# Line breaks and bridges from the Rice formula

**Student:** I want the number of bridges per unit length of a space between two resist lines. If I know how the width is distributed, why can't I take the probability that it has dropped to zero and stop there?

**Lecturer:** That probability gives the fraction of the length that is closed, and the same fraction can be made of one long bridge or many short ones. To count bridges we also need to know how fast the width changes along the space. Let $y$ run along the space, and let $W(y)$ be the position of its right edge minus the position of its left edge. Angle brackets denote ensemble averages. I use three premises.

1. $W(y)$ is a stationary Gaussian process with continuous paths, mean $w>0$ and standard deviation $S$. Its values at any finite set of points are jointly normal, down to and beyond $W=0$.
2. Its autocorrelation, with a length $s>0$, is

$$\rho(y)=\frac{\langle [W(y_0)-w]\,[W(y_0+y)-w]\rangle}{S^2}=\exp\left(-\frac{y^2}{4s^2}\right).\tag{1}$$

3. The space is open where $W>0$ and bridged where $W<0$. A pinch-off event is a change of sign of $W$ from positive to negative as $y$ increases.

We want $\nu$, the mean number of pinch-off events per unit length.

**Student:** I object to the third premise. A width cannot be negative.

**Lecturer:** $W$ is a signed separation, and the opening itself is $\max(W,0)$. A negative value means that the two edges have passed through each other, which the model reads as resist joining the two lines. Each bridge begins once, so counting changes from positive to negative counts it once. If you let $W$ be the width of a resist line instead, the same events are line breaks and the derivation is unchanged. In both readings $S$ is one standard deviation of the width, so two independent edges of equal variance would each have the standard deviation $S/\sqrt2$.

## The autocorrelation

**Student:** Why $4s^2$ in (1), when a Gaussian has $2s^2$? And where are the photons?

**Lecturer:** One model answers both questions. Let photons be absorbed at positions $y_i$ that form a Poisson process, with a mean number $\lambda$ per unit length proportional to the dose $D$. Spread the effect of each photon with a normalised Gaussian blur of standard deviation $s$,

$$g(y)=\frac{1}{\sqrt{2\pi}\,s}\exp\left(-\frac{y^2}{2s^2}\right).$$

Let the width respond linearly to the relative excess of the blurred photon density, with a coefficient $b$ that is a length:

$$W(y)-w=b\left[\frac1\lambda\sum_i g(y-y_i)-1\right].$$

By Campbell's theorem for Poisson processes, the sum has mean $\lambda$ and covariance $\lambda\int g(y')\,g(y'+y)\,dy'$ at separation $y$. Complete the square, $y'^2+(y'+y)^2=2(y'+y/2)^2+y^2/2$, and the integral becomes

$$\int_{-\infty}^{\infty} g(y')\,g(y'+y)\,dy'=\frac{e^{-y^2/(4s^2)}}{2\pi s^2}\int_{-\infty}^{\infty} e^{-(y'+y/2)^2/s^2}\,dy'=\frac{e^{-y^2/(4s^2)}}{2\sqrt\pi\,s}.$$

The blur enters the covariance twice, which doubles the squared length in the exponent. Multiplying the covariance of the sum by $b^2/\lambda^2$ gives (1), with

$$S^2=\frac{b^2}{2\sqrt\pi\,s\,\lambda}.\tag{2}$$

**Student:** But a sum of pulses at Poisson positions is not a Gaussian process.

**Lecturer:** It is not, and so premise 1 is a separate assumption. From the photon model we take the mean and the covariance. Everything that follows is derived for the Gaussian process with that mean and covariance.

## Counting sign changes

**Student:** How do you average the number of sign changes of a random curve? If you sample it on a grid, you will miss the bridges that fit between grid points.

**Lecturer:** A fixed grid can miss them, so we refine it. Divide a length $L$ into $2^n$ cells of size $\Delta=L/2^n$. Let $N_n$ be the number of cells with $W>0$ at the left end and $W<0$ at the right end, and let $N$ be the number of pinch-off events in the whole length. The probability that $W$ vanishes at any grid point is zero, because $W$ has a probability density and the grid points are countable.

Each counted cell contains a pinch-off event, so $N_n\le N$. Now halve the cells. A cell with signs $(+,-)$ becomes $(+,+,-)$ or $(+,-,-)$, and either way one of its halves is counted. Hence $N_{n+1}\ge N_n$. Finally, a continuous function that is positive or negative at a point keeps that sign on an interval around it. Any finite alternating sequence of signs is therefore seen by a fine enough grid, and $N_n$ rises to $N$.

The monotone convergence theorem then gives $\langle N\rangle=\lim\langle N_n\rangle$. By stationarity each cell is counted with the same probability,

$$Q(\Delta)=\Pr(W_1>0,\;W_2<0),\qquad W_1=W(0),\quad W_2=W(\Delta).$$

Thus $\langle N_n\rangle=(L/\Delta)\,Q(\Delta)$, and

$$\nu=\frac{\langle N\rangle}{L}=\lim_{\Delta\to0}\frac{Q(\Delta)}{\Delta}.\tag{3}$$

**Student:** You added the cells as if they were independent, yet neighbouring cells are correlated.

**Lecturer:** I added their mean counts. The mean of a sum is the sum of the means whatever the correlations are. The correlation we do need is the one between the two ends of a single cell, and it is contained in $Q$.

## One cell

**Lecturer:** Replace the two end values by their average and the slope of the chord:

$$A=\frac{W_1+W_2}{2},\qquad V=\frac{W_2-W_1}{\Delta}.$$

These are linear combinations of jointly normal variables, so they are jointly normal, with means $w$ and $0$. Since $W_1$ and $W_2$ each have variance $S^2$ and their covariance is $S^2\rho(\Delta)$, the new variances are

$$\sigma_A^2=\frac{S^2}{2}\,[1+\rho(\Delta)],\qquad \sigma_V^2=\frac{2S^2}{\Delta^2}\,[1-\rho(\Delta)].\tag{4}$$

The covariance of $A$ and $V$ is $(\operatorname{Var}W_2-\operatorname{Var}W_1)/(2\Delta)=0$. Jointly normal variables with zero covariance are independent.

**Student:** I don't believe that. Where the width has fallen all the way to zero, it should tend to return to its mean, so the slope must depend on the width.

**Lecturer:** It returns on both sides. For jointly normal variables, the conditional mean of $W(y_0+y)$ given $W(y_0)$ is $w+\rho(y)[W(y_0)-w]$. With $W(y_0)=0$ this is $w[1-\rho(y)]$, which is even in $y$. At $y=0$ its slope is zero and its second derivative is $w/(2s^2)$. The return you expect appears in the curvature.

Now invert the definitions: $W_1=A-V\Delta/2$ and $W_2=A+V\Delta/2$. The event $W_1>0>W_2$ is then equivalent to

$$V<0\quad\text{and}\quad |A|<\frac{|V|\,\Delta}{2}.$$

Write $V=-\sigma_V t$, let $\varphi(t)=e^{-t^2/2}/\sqrt{2\pi}$ be the standard normal density, and let $p_A$ be the density of $A$. Independence gives

$$\frac{Q(\Delta)}{\Delta}=\int_0^\infty dt\,\varphi(t)\,\frac1\Delta\int_{-\sigma_V t\Delta/2}^{\sigma_V t\Delta/2}p_A(x)\,dx.\tag{5}$$

## The limit

**Student:** The variance of $V$ has $\Delta^2$ in its denominator. Why doesn't it diverge?

**Lecturer:** Because (1) gives $1-\rho(\Delta)=\Delta^2/(4s^2)+O(\Delta^4)$. In (4), therefore, $\sigma_A\to S$ and

$$\sigma_V^2\to\sigma^2=-S^2\rho''(0)=\frac{S^2}{2s^2},\tag{6}$$

where $\sigma$ is the root-mean-square slope of the width. The inner integral in (5) covers an interval of length $\sigma_V t\Delta$ that shrinks to $x=0$. After division by $\Delta$ it tends to $\sigma t\,p_W(0)$, where

$$p_W(0)=\frac{1}{\sqrt{2\pi}\,S}\exp\left(-\frac{w^2}{2S^2}\right)\tag{7}$$

is the probability density of the width at zero.

**Student:** That holds for each fixed $t$, but $t$ runs to infinity. May you take the limit under the outer integral?

**Lecturer:** Yes, because the integrand has an integrable bound that does not depend on $\Delta$. The inequality $1-e^{-x}\le x$ gives $\sigma_V\le\sigma$. Since $\rho>0$, we have $\sigma_A^2\ge S^2/2$, so $p_A\le1/(\sqrt\pi\,S)$ everywhere. The integrand of the outer integral is thus at most $\sigma t\,\varphi(t)/(\sqrt\pi\,S)$, and the dominated convergence theorem applies. With $v=-\sigma t$, and with $p_V$ the normal density of mean zero and variance $\sigma^2$, equations (3) and (5) give

$$\nu=p_W(0)\,\sigma\int_0^\infty t\,\varphi(t)\,dt=p_W(0)\int_{-\infty}^0|v|\,p_V(v)\,dv.\tag{8}$$

This is the Rice formula for downward crossings of zero. The weight $|v|$ arises because a chord of slope $v$ crosses zero for a range $|v|\Delta$ of values of $A$.

Since $t\varphi=-d\varphi/dt$, the integral over $t$ equals $\varphi(0)=1/\sqrt{2\pi}$. Inserting (6) and (7),

$$\nu=\frac{e^{-w^2/(2S^2)}}{\sqrt{2\pi}\,S}\cdot\frac{S}{\sqrt2\,s}\cdot\frac{1}{\sqrt{2\pi}},$$

so that

$$\boxed{\;\nu=\frac{1}{2\pi\sqrt2\,s}\exp\left(-\frac{w^2}{2S^2}\right)\;}\tag{9}$$

Under the three premises this holds for any positive $w$, $S$ and $s$. I will abbreviate it as $\nu=\nu_0e^{-a^2/2}$, with $a=w/S$ and $\nu_0=1/(2\pi\sqrt2\,s)$.

**Student:** Two things look suspicious. $S$ has vanished from the prefactor, and you discarded half of the slopes.

**Lecturer:** Multiplying $W$ by a positive constant multiplies $w$ and $S$ alike and moves no zero. So at fixed $s$ they must enter through their ratio: the $1/S$ in the density cancels the $S$ in the slope. The positive slopes are the places where the space reopens. Because $p_V$ is even, these have the same density $\nu$. Including them would give $2\nu$ and count both ends of each bridge.

## Consequences

**Student:** I still think I could have taken the closed fraction and divided it by the length $s$.

**Lecturer:** Then let us find the length you would have to divide by. The closed fraction is

$$P=\Pr(W<0)=\int_a^\infty\varphi(t)\,dt=\frac12\operatorname{erfc}\frac{a}{\sqrt2}.\tag{10}$$

Define the mean bridge length as closed length per bridge, $\ell=P/\nu$. Substituting $t=a+z/a$ in (10) and dividing by (9) gives

$$\ell=\frac{2\sqrt\pi\,s}{a}\int_0^\infty e^{-z}\,e^{-z^2/(2a^2)}\,dz.\tag{11}$$

The second exponential lies between $1-z^2/(2a^2)$ and $1$, so the integral lies between $1-1/a^2$ and $1$. Hence $\ell<2\sqrt\pi\,s/a$, and the ratio of $\ell$ to this bound tends to one as $a$ grows. Rare bridges are short, with a length that falls as $1/a$. No fixed multiple of $s$ converts $P$ into $\nu$ for all $a$.

**Student:** A mean count is still not the probability that my space is free of bridges. They might come in clusters.

**Lecturer:** We can bound that probability whether they cluster or not. If a space of length $L$ is closed somewhere, then either it is closed at its starting point or $N\ge1$. Markov's inequality gives $\Pr(N\ge1)\le\langle N\rangle=\nu L$, so

$$\Pr(\text{at least one bridge})\le P+\nu L=\nu\,(L+\ell).\tag{12}$$

For several spaces the bounds add, since the probability of a union is at most the sum of the probabilities.

**Student:** And what dose do I need to reach a target density?

**Lecturer:** Hold $w$, $b$ and $s$ fixed while the dose changes. Equation (2) then gives $S^2\propto1/D$, so the exponent in (9) is proportional to $D$. For a target $\nu_*<\nu_0$, solve (9) for the standard deviation $S_*$, and the required dose $D_*$ follows:

$$S_*=\frac{w}{\sqrt{2\ln(\nu_0/\nu_*)}},\qquad \frac{D_*}{D}=\frac{S^2}{S_*^2}=\frac{2}{a^2}\ln\frac{\nu_0}{\nu_*}.\tag{13}$$

Here $S$ and $a$ are the values at the starting dose $D$.

## A 14 nm space in a model polymer resist

**Lecturer:** Take spaces of mean width 14 nm at a pitch of 28 nm, filling a square field of side 1 cm. For the model resist, assume a width standard deviation $S$ of 2 nm and a blur $s$ of 3 nm. The results below belong to this model with these assumed parameters.

The mean width lies 7.0 standard deviations above zero, and (10) gives a closed fraction of 1.28 × 10⁻¹². The prefactor $\nu_0$ is 0.0375 per nm and the exponential factor is 2.29 × 10⁻¹¹. By (9), the density of bridges is 8.59 × 10⁻⁴ per metre of space.

Their mean length is 1.49 nm, just under the bound of 1.52 nm that follows from (11). Dividing the closed fraction by $s$ would have given 0.50 times the density (9).

The exact mean bridge length $\ell=P/\nu$ is compared in the plot with its two bounds from (11) and with the blur, held at $s$ = 3 nm while $a$ varies. The bounds close in on $\ell$ as bridges become rare, and they nearly coincide at the model resist's $a$ = 7.0. The length $\ell$ equals $s$ at only one value of $a$, so $P/s$ overestimates the density of bridges below that value and underestimates it above.

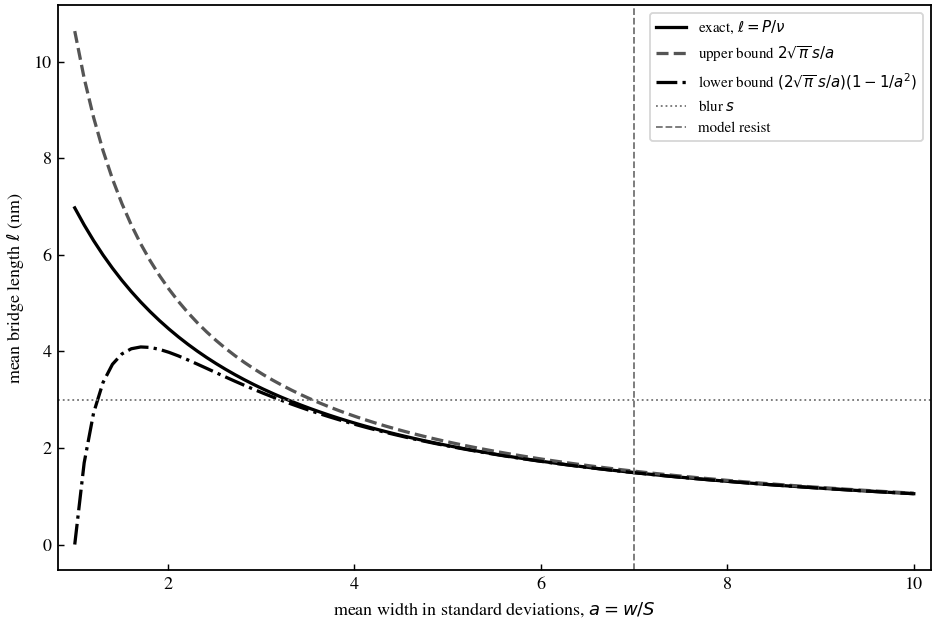

**Student:** That is less than one bridge per kilometre. Can it matter in a field this small?

**Lecturer:** The total length of space is the area of the field divided by the pitch, which is 3570 m. The field therefore contains 3.07 pinch-off events on average.

Suppose you ask for a mean of 0.01 per field. The target density is then 2.80 × 10⁻⁶ per metre. By (13), the standard deviation must fall to 1.80 nm, which takes 1.23 times the starting dose. That increase in dose lowers the mean count by a factor of 307, and (12), summed over all the spaces, then bounds the probability of any bridge in the field by about 1.0 percent.